# Extra current action needed to melt through a line

A line of length $\ell$ and uniform cross-section $S$ carries a current $I(t)$ along its length, with current density $J=I/S$. A pulse has just brought the whole line to its melting temperature $T_m$, and all of it is still solid. The question is how much more pulse turns all of it into liquid.

The pulse is measured by its specific action

$$\mathcal A=\int J^2\,dt ,$$

which is the current action $\int I^2\,dt$ divided by $S^2$. Its unit is A² s/m⁴.

These premises hold throughout:

- Solid and liquid form layers perpendicular to the current, so they lie in series.
- At $T_m$ the solid has resistivity $r_s$ and the liquid $r_l$, with $r_l>r_s$.
- Both phases have mass density $\rho$, and the line keeps its shape.
- Melting takes a latent heat $L$ per mass.
- No heat leaves the line.
- During melting, neighbouring layers exchange heat so readily that both phases stay at $T_m$. Problem 4 turns this premise into a condition on the layer thickness.

## Problem 1. The heat balance of a partly molten line

Let $F$ be the liquid fraction of the line's length, summed over all liquid layers. Find the equation that governs $F(t)$.

**Predict.** At constant $J$, does melting run at a steady rate, slow down or speed up? Decide before reading on.

### Solution

Charge conservation gives every layer the same current, and the uniform cross-section gives every layer the same $J$. The solid layers have total length $(1-F)\ell$ and the liquid layers $F\ell$. Resistances in series add:

$$R=\frac{\ell}{S}\,r(F),\qquad r(F)=(1-F)\,r_s+F\,r_l .$$

The number and order of the layers drop out. What remains is the resistivity averaged along the line.

The Joule power is $I^2R=J^2S\ell\,r(F)$. Since both phases stay at $T_m$ and no heat leaves, all of this power supplies latent heat. Melting a further fraction $dF$ takes $\rho S\ell L\,dF$. Equating the two and dividing by $S\ell$ gives

$$\rho L\,\frac{dF}{dt}=J^2\left[r_s+(r_l-r_s)F\right].$$

At constant $J$ the melting rate is proportional to $r(F)$, which grows with $F$. Melting therefore speeds up, and its final rate is $r_l/r_s$ times its initial rate.

## Problem 2. The action that completes melting

Find the specific action $\mathcal A_m$ that takes the line from $F=0$ to $F=1$, for any pulse shape.

**Predict.** A shortcut replaces $r(F)$ by its midpoint value $(r_s+r_l)/2$. Does it give too much action, too little, or the right amount?

### Solution

Separate the variables in the heat balance:

$$J^2\,dt=\rho L\,\frac{dF}{r_s+(r_l-r_s)F}.$$

The left side is $d\mathcal A$, so the pulse shape enters through its action alone. Integration over $F$ from 0 to 1 gives

$$\boxed{\mathcal A_m=\rho L\,\frac{\ln(r_l/r_s)}{r_l-r_s}}$$

Two checks follow.

**Equal resistivities.** Put $r_l=r_s(1+\varepsilon)$. Then $\mathcal A_m=\rho L\ln(1+\varepsilon)/(r_s\varepsilon)$, which tends to $\rho L/r_s$ as $\varepsilon\to0$. This is the latent heat per volume divided by a constant resistivity, as it must be.

**The shortcut.** The integral shows that $\mathcal A_m/(\rho L)$ is the average of $1/r$ over $F$. The function $1/r$ is strictly convex, so by Jensen's inequality this average exceeds the reciprocal of the average resistivity:

$$\mathcal A_m>\frac{2\rho L}{r_s+r_l}.$$

The shortcut gives too little action.

## Problem 3. How far has melting gone?

The pulse stops after delivering an action $\mathcal A<\mathcal A_m$ beyond the start of melting. Find $F$.

**Predict.** After half the melting action, is half the line molten?

### Solution

Integrate the separated equation up to $F$ instead of up to 1:

$$\mathcal A=\frac{\rho L}{r_l-r_s}\ln\frac{r(F)}{r_s}.$$

Write $x=r_l/r_s$. Division by $\mathcal A_m$ gives $\mathcal A/\mathcal A_m=\ln[r(F)/r_s]/\ln x$, hence

$$r(F)=r_s\,x^{\mathcal A/\mathcal A_m}.$$

The line's resistivity grows exponentially with the action. Since $r(F)/r_s=1+(x-1)F$,

$$F=\frac{x^{\mathcal A/\mathcal A_m}-1}{x-1}.$$

At half the melting action,

$$F=\frac{\sqrt x-1}{x-1}=\frac{1}{1+\sqrt x}.$$

For $x>1$ this is less than $1/2$. The second half of the action melts more than the first half, in line with the rising rate found in Problem 1.

At the same fraction of its own melting action, a line with $x>1$ contains less liquid than a line whose phases have equal resistivities. The plot shows $F$ against $\mathcal A/\mathcal A_m$ for $x=2$ and $x=4$, with the limit $x\to1$ as the straight line. The larger $x$ is, the further the curve sags below that line, and at half the melting action $F$ is 0.414 for $x=2$ and only 1/3 for $x=4$.

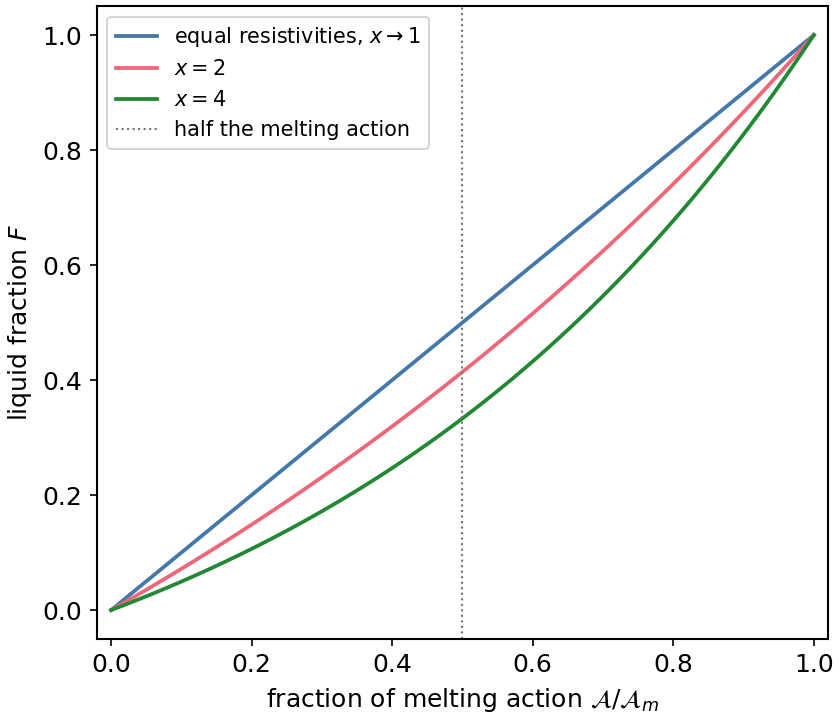

## Problem 4. How thin must the layers be?

Heat released inside a liquid layer has to reach a face before it can melt solid. Take a liquid layer of thickness $d$ with both faces at $T_m$, thermal conductivity $k$ and specific heat $c$. Assume a steady temperature profile. Compare the heat stored by overheating the layer with its latent heat.

**Predict.** If the layer thickness doubles, by what factor does the overheating grow?

### Solution

Let $\theta(z)$ be the temperature above $T_m$ at depth $z$. Steady conduction with the source $J^2r_l$ per volume obeys

$$k\,\theta''=-J^2r_l,\qquad \theta(0)=\theta(d)=0 .$$

The solution is a parabola:

$$\theta(z)=\frac{J^2r_l}{2k}\,z(d-z).$$

Its peak, at $z=d/2$, and its mean over the layer are

$$\theta_{\max}=\frac{J^2r_l d^2}{8k},\qquad \bar\theta=\frac{J^2r_l d^2}{12k}.$$

Doubling $d$ makes the overheating four times as large. The stored heat per mass, as a fraction of the latent heat, is

$$\eta=\frac{c\,\bar\theta}{L}=\frac{c\,J^2r_l d^2}{12\,kL}.$$

The heat balance of Problem 1 requires $\eta\ll1$. A solid layer of the same thickness, with the same $k$ and $c$, has the smaller source $J^2r_s$ and so a smaller overheating. If the layers repeat with period $p$, no layer is thicker than $p$. Setting $d=p$ in $\eta$ then bounds the stored fraction for every layer.

## Problem 5. The action spent before melting starts

The pulse must first heat the solid line by $\Delta T$ to reach $T_m$. Let its specific heat $c$ be constant, and let its resistivity rise linearly with temperature from $r_0$ to $r_s$. Find the specific action $\mathcal A_h$ of this stage.

**Predict.** Compare the linear rise of $r$ with temperature here with the linear rise of $r$ with $F$ in Problem 1. What form should the answer take?

### Solution

Let $u$ be the fraction of the temperature rise completed. Then $r=r_0+(r_s-r_0)u$, and the heat balance per volume is

$$\rho c\,\Delta T\,\frac{du}{dt}=J^2\left[r_0+(r_s-r_0)u\right].$$

This is the equation of Problem 1 with $L$ replaced by $c\,\Delta T$, $r_s$ by $r_0$, and $r_l$ by $r_s$. The same integration gives

$$\mathcal A_h=\rho c\,\Delta T\,\frac{\ln(r_s/r_0)}{r_s-r_0}.$$

A pulse that starts with a cold line and ends with a fully molten one needs $\mathcal A_h+\mathcal A_m$.

## Problem 6. A printed metal trace under a microsecond pulse

A model printed metal trace is 0.05 mm wide and 1000 nm thick. It receives a rectangular current pulse lasting 10⁻⁶ s. Its material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| mass density $\rho$ | 9000 kg/m³ |
| latent heat $L$ | 10⁵ J/kg |
| specific heat $c$, both phases | 250 J/(kg K) |
| temperature rise to melting $\Delta T$ | 900 K |
| cold resistivity $r_0$ | 2 × 10⁻⁸ Ω m |
| solid resistivity at melting $r_s$ | 8 × 10⁻⁸ Ω m |
| liquid resistivity at melting $r_l$ | 1.6 × 10⁻⁷ Ω m |
| thermal conductivity $k$, both phases | 150 W/(m K) |
| layer period $p$ | 200 nm |

Find the extra action for melting, the current at which melting just begins at the end of the pulse, and the current at which it just finishes there. Then check the layer condition.

**Predict.** Which stage takes more action with these parameters, heating or melting?

### Solution

**Extra action.** The boxed result gives

$\mathcal A_m=$ 7.80 × 10¹⁵ A² s/m⁴.

Multiplied by $S^2$, this is an extra current action $\int I^2\,dt$ of 1.95 × 10⁻⁵ A² s. The midpoint shortcut of Problem 2 would give 7.50 × 10¹⁵ A² s/m⁴, which is too little.

**Heating action.** Problem 5 gives

$\mathcal A_h=$ 4.68 × 10¹⁶ A² s/m⁴.

Heating takes more action than melting in this model.

**Two threshold currents.** For a rectangular pulse of duration $t_p$, the action is $J^2t_p$. Melting begins just as the pulse ends if $J^2t_p=\mathcal A_h$, and it finishes just then if $J^2t_p=\mathcal A_h+\mathcal A_m$. Therefore

$$I_{\text{begin}}=S\sqrt{\frac{\mathcal A_h}{t_p}},\qquad I_{\text{finish}}=S\sqrt{\frac{\mathcal A_h+\mathcal A_m}{t_p}} .$$

The values are 10.8 A and 11.7 A. At the higher current, melting occupies the last $\mathcal A_m/J^2=$ 143 ns of the pulse.

**Between the thresholds.** Stop and predict the liquid fraction left by a pulse whose current lies midway between the two values. Its action beyond the start of melting is $J^2t_p-\mathcal A_h$. Inserting this in the formula of Problem 3 gives $F=$ 0.405.

**Layer condition.** At the higher current, a liquid layer as thick as the full period has a peak overheating of 0.291 K. The stored fraction is $\eta=$ 4.85 × 10⁻⁴, which is below one thousandth. The assumed layering therefore meets the condition of Problem 4.

For this model trace, the step from first melting to complete melting at the end of the pulse takes a current increase of 8.01 percent.